## Water and oxygen demand of a fluorocarbon in plasma abatement

A fluorocarbon or hydrofluorocarbon $\mathrm{C}_a\mathrm{H}_b\mathrm{F}_c$, with $a\ge 1$ and $c\ge b\ge 0$, enters a plasma together with steam and oxygen. Full conversion means that all its carbon leaves as $\mathrm{CO_2}$ and all its fluorine as $\mathrm{HF}$. The problems below determine the least feed that permits this.

Three premises hold throughout. The operation is steady, so that no atoms accumulate in the reactor. Walls and electrodes neither supply nor remove atoms. Nitrogen, where present, enters and leaves as $\mathrm{N_2}$. The feed is counted per molecule of $\mathrm{C}_a\mathrm{H}_b\mathrm{F}_c$: $x$ molecules of $\mathrm{H_2O}$ and $y$ molecules of $\mathrm{O_2}$, both nonnegative.

### Problem 1: The balanced reaction

Let the products be $\mathrm{CO_2}$ and $\mathrm{HF}$ alone. Find the water and oxygen numbers, and show that they are unique.

**Solution.** Write the reaction with unknown numbers $x$, $y$, $p$ and $q$:

$$\mathrm{C}_a\mathrm{H}_b\mathrm{F}_c + x\,\mathrm{H_2O} + y\,\mathrm{O_2} \rightarrow p\,\mathrm{CO_2} + q\,\mathrm{HF}.$$

The plasma breaks the molecules into radicals and ions, but these intermediates conserve the atoms of each element. The balance between inlet and outlet is therefore independent of the reaction path. For C, H, F and O it reads

$$p=a,\qquad b+2x=q,\qquad q=c,\qquad x+2y=2p.$$

In matrix form, with the unknowns in the order $(x,y,p,q)$,

$$\begin{pmatrix}0&0&1&0\\2&0&0&-1\\0&0&0&1\\1&2&-2&0\end{pmatrix}\begin{pmatrix}x\\y\\p\\q\end{pmatrix}=\begin{pmatrix}a\\-b\\c\\0\end{pmatrix}.$$

The determinant is $-4$. Since it is not zero, the solution is unique. The fluorine balance fixes $q=c$, and the hydrogen balance then gives $x=(c-b)/2$. With $p=a$, the oxygen balance gives $y=a-x/2$. Denote these values by

$$x_0=\frac{c-b}{2},\qquad y_0=a-\frac{c-b}{4}.$$

The two terms of $y_0$ have a direct meaning. Each carbon atom needs one $\mathrm{O_2}$, and each water molecule that gives up its hydrogen to fluorine brings half an $\mathrm{O_2}$ with it.

### Problem 2: Why these numbers are minima

Now let the feed contain arbitrary amounts $x$ and $y$. Besides $\mathrm{CO_2}$ and $\mathrm{HF}$, the outlet may contain water and oxygen, but no other species with C, H, F or O. Show that full conversion is compatible with the atom balances if and only if $x\ge x_0$ and $y\ge y_0$.

**Solution.** Let $w$ molecules of $\mathrm{H_2O}$ and $z$ molecules of $\mathrm{O_2}$ leave per molecule of fluorocarbon. Full conversion fixes $a$ molecules of $\mathrm{CO_2}$ and $c$ of $\mathrm{HF}$. The remaining balances are

$$b+2x=c+2w,\qquad x+2y=2a+w+2z.$$

The first gives $w=x-x_0$. Inserted into the second, it gives

$$2z=x+2y-2a-(x-x_0)=2y-2a+x_0,$$

and, because $y_0=a-x_0/2$,

$$w=x-x_0,\qquad z=y-y_0.$$

Outlet amounts cannot be negative, so both conditions are necessary. If both hold, these formulas supply an admissible outlet, so the conditions are also sufficient for the balances.

The two minima are independent under this product list. Excess oxygen leaves as oxygen and replaces no water, while excess water leaves as water and replaces no oxygen. The conditions concern the supply of atoms; reaching this outlet also requires that the reactions run to completion.

### Problem 3: The sign of the oxygen demand

The expression for $y_0$ contains a negative term. Can a molecule release oxygen on balance, that is, have $y_0<0$? Assume a connected molecule in which each carbon has four valences in use, and each H and F is joined to carbon by one single bond.

**Solution.** Let $B$ be the sum of the bond orders of all carbon–carbon bonds. Each unit of bond order uses two carbon valences, and each H or F uses one. Hence

$$4a=b+c+2B.$$

Connecting $a$ carbon atoms takes at least $a-1$ bonds. Set $B=a-1+u$, where the integer $u\ge0$ counts rings plus additional bonds in double or triple bonds. Then

$$c=2a+2-2u-b.$$

Substitution into the two demands gives

$$x_0=a+1-b-u,\qquad y_0=\frac{a-1+b+u}{2}.$$

Each of $a-1$, $b$ and $u$ is nonnegative. Therefore $y_0\ge0$: no molecule of this class releases oxygen in the minimum reaction. Equality requires $a=1$, $b=0$ and $u=0$, which leaves $c=4$. Within this class, $\mathrm{CF_4}$ is thus the one molecule that needs no $\mathrm{O_2}$ beside its minimum of water.

The formulas give the following demands per molecule.

| Molecule | $u$ | $\mathrm{H_2O}$, $x_0$ | $\mathrm{O_2}$, $y_0$ |
|---|---:|---:|---:|
| $\mathrm{CF_4}$ | 0 | 2 | 0 |
| $\mathrm{CHF_3}$ | 0 | 1 | 1/2 |
| $\mathrm{CH_2F_2}$ | 0 | 0 | 1 |
| $\mathrm{C_2F_6}$ | 0 | 3 | 1/2 |
| $\mathrm{C_3F_8}$ | 0 | 4 | 1 |
| $\mathrm{C_4F_8}$, one ring | 1 | 4 | 2 |
| $\mathrm{C_4F_6}$, two double bonds | 2 | 3 | 5/2 |

### Problem 4: Steam in place of oxygen

Extend the product list of Problem 2 by $\mathrm{H_2}$. Which feeds now permit full conversion, and how much steam is needed when no $\mathrm{O_2}$ is supplied? Keep the bonding premises of Problem 3.

**Solution.** Let $h\ge0$ molecules of $\mathrm{H_2}$ leave per molecule of fluorocarbon. The hydrogen balance becomes $b+2x=c+2w+2h$, while the oxygen balance keeps its form. Solving as before gives

$$w=x-x_0-h,\qquad z=y-y_0+\frac h2.$$

Both amounts are nonnegative if

$$2(y_0-y)\le h\le x-x_0.$$

A value $h\ge0$ in this interval exists if and only if $x\ge x_0$ and $x-x_0\ge 2(y_0-y)$. Since $x_0+2y_0=2a$, the conditions are

$$x\ge x_0,\qquad x+2y\ge 2a.$$

The first states that the feed holds enough hydrogen for all fluorine. The second states that it holds enough oxygen atoms for all carbon. The water minimum $x_0$ has survived the longer product list. The oxygen minimum has not: each missing $\mathrm{O_2}$ can be replaced by two additional $\mathrm{H_2O}$, with two $\mathrm{H_2}$ released.

For $y=0$ the second condition demands $x\ge2a$. It includes the first, because $y_0\ge0$ implies $x_0\le2a$. At the least steam feed, $x=2a$, both bounds on $h$ coincide at $h=2y_0$. The reaction with steam alone is therefore

$$\mathrm{C}_a\mathrm{H}_b\mathrm{F}_c+2a\,\mathrm{H_2O}\rightarrow a\,\mathrm{CO_2}+c\,\mathrm{HF}+2y_0\,\mathrm{H_2}.$$

For $\mathrm{C_2F_6}$ this means four $\mathrm{H_2O}$ and one $\mathrm{H_2}$, instead of three $\mathrm{H_2O}$ and half an $\mathrm{O_2}$ without hydrogen release. For $\mathrm{CF_4}$, $2a=x_0=2$ and $2y_0=0$, so both routes are the same reaction.

### Problem 5: A feed below the minimum

Return to the product list of Problem 2, but let unconverted fluorocarbon leave unchanged. What is the largest fraction $f$ that can be fully converted with a given feed $x,y$?

**Solution.** A converted fraction $f$ consumes $f x_0$ molecules of water and $f y_0$ of oxygen per molecule fed. The outlet amounts are

$$w=x-fx_0,\qquad z=y-fy_0.$$

They are nonnegative if $fx_0\le x$ and $fy_0\le y$. When both demands are positive, the largest fraction is

$$f_{\max}=\min\left(1,\frac{x}{x_0},\frac{y}{y_0}\right).$$

If a demand is zero, its inequality holds for every $f$ and its ratio is omitted.

As an example, feed $\mathrm{C_2F_6}$ with $x=2$ and $y=1/2$. The water ratio is $2/3$ and the oxygen ratio is 1, so $f_{\max}=2/3$. At this limit no water remains, while $1/2-1/3=1/6$ molecule of $\mathrm{O_2}$ leaves unused. More oxygen would leave the limit unchanged.

### Problem 6: $\mathrm{CF_4}$ in a steam plasma torch

In each minute a steam plasma torch receives 2000 cm³ of $\mathrm{CF_4}$ and 50000 cm³ of $\mathrm{N_2}$. Both volumes are stated for ideal gases at 273.15 K and 101325 Pa. The atomic masses are 1.008 amu for H, 12.011 amu for C, 15.999 amu for O and 18.998 amu for F.

1. Find the minimum water and oxygen feed.
2. Find the outlet composition for full conversion with 4 g of water per minute, using the product list of Problem 2.
3. Find the largest convertible fraction if the water feed drops to 2.5 g per minute.

**Solution, part 1.** For $\mathrm{CF_4}$, $a=1$, $b=0$ and $c=4$. The demands are

$$x_0=\frac{4-0}{2}=2,\qquad y_0=1-\frac{4-0}{4}=0,$$

and the reaction is

$$\mathrm{CF_4}+2\,\mathrm{H_2O}\rightarrow\mathrm{CO_2}+4\,\mathrm{HF}.$$

The two water molecules carry four hydrogen atoms for the four fluorine atoms, and two oxygen atoms for the one carbon atom. Steam at its minimum thus meets both needs, and the minimum $\mathrm{O_2}$ feed is zero.

The amount of $\mathrm{CF_4}$ per minute follows from the ideal gas law,

$$n=\frac{PV}{RT},$$

which gives 0.0892 mol. With the molar mass $M_{\mathrm{H_2O}}$ of water, the minimum water mass per minute is

$$m_{\min}=2nM_{\mathrm{H_2O}}.$$

Its value is 3.21 g. By Problem 4 this minimum also holds if $\mathrm{H_2}$ may leave the torch. By Problem 2 added $\mathrm{O_2}$ does not lower it.

**Part 2.** The feed of 4 g exceeds the minimum. It supplies

$$x=\frac{m}{nM_{\mathrm{H_2O}}}$$

molecules of water per $\mathrm{CF_4}$, here 2.49. Full conversion then leaves $w=x-2$ and $z=0$. The outlet amounts per minute are as follows.

| Species | Amount per $\mathrm{CF_4}$ | Amount per minute (mol) |
|---|---:|---:|
| $\mathrm{HF}$ | 4 | 0.357 |
| $\mathrm{CO_2}$ | 1 | 0.0892 |
| $\mathrm{H_2O}$ | $x-2$ | 0.0436 |
| $\mathrm{O_2}$ | 0 | 0 |
| $\mathrm{N_2}$ | $n_{\mathrm{N_2}}/n$ | 2.23 |

The mole fraction of $\mathrm{HF}$, with all water counted in the outlet stream, is

$$X_{\mathrm{HF}}=\frac{4n}{(x+3)n+n_{\mathrm{N_2}}},$$

since $4+1+(x-2)=x+3$. It equals 13.1 %. The mass of $\mathrm{HF}$ passed to the downstream treatment is 7.14 g per minute. Excess steam dilutes this $\mathrm{HF}$ but leaves its mass unchanged, because the fluorine supply fixes four $\mathrm{HF}$ per converted $\mathrm{CF_4}$.

**Part 3.** The reduced feed lies below the minimum. Since $y_0=0$, water alone sets the limit of Problem 5:

$$f_{\max}=\frac{x}{2}=\frac{m}{m_{\min}}.$$

The result is 77.8 %. At least 445 cm³ of the $\mathrm{CF_4}$ supplied per minute, at the stated reference conditions, therefore misses full conversion. Adding $\mathrm{O_2}$ cannot remove this shortfall, because the missing element is hydrogen. Raising the water feed to $m_{\min}$ removes the shortage of atoms.

The limit $f_{\max}=m/m_{\min}$ and the full conversion of part 2 meet at $m_{\min}$, as the plot of the outlet amounts against the water feed $m$ shows for 2000 cm³ of $\mathrm{CF_4}$ per minute, no added $\mathrm{O_2}$ and the largest conversion the atom balances allow. Below $m_{\min}$, $\mathrm{HF}$ rises in proportion to the water feed while unconverted $\mathrm{CF_4}$ falls to zero. Above it, $\mathrm{HF}$ stays constant and the excess water leaves as water.

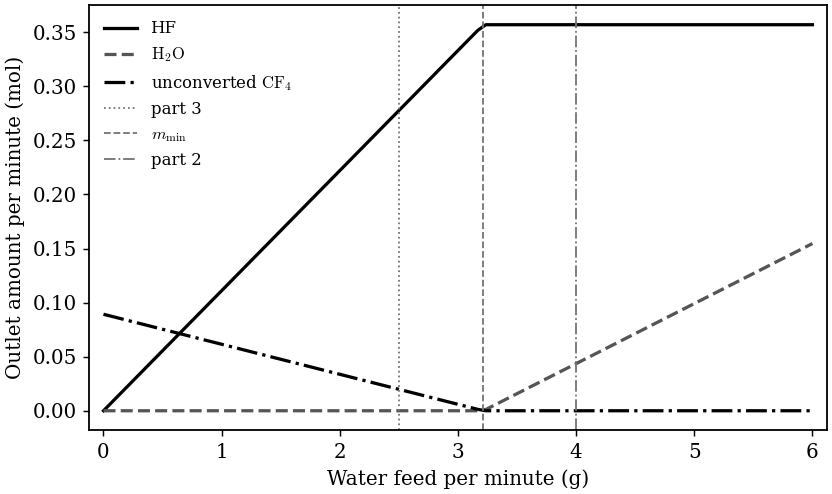

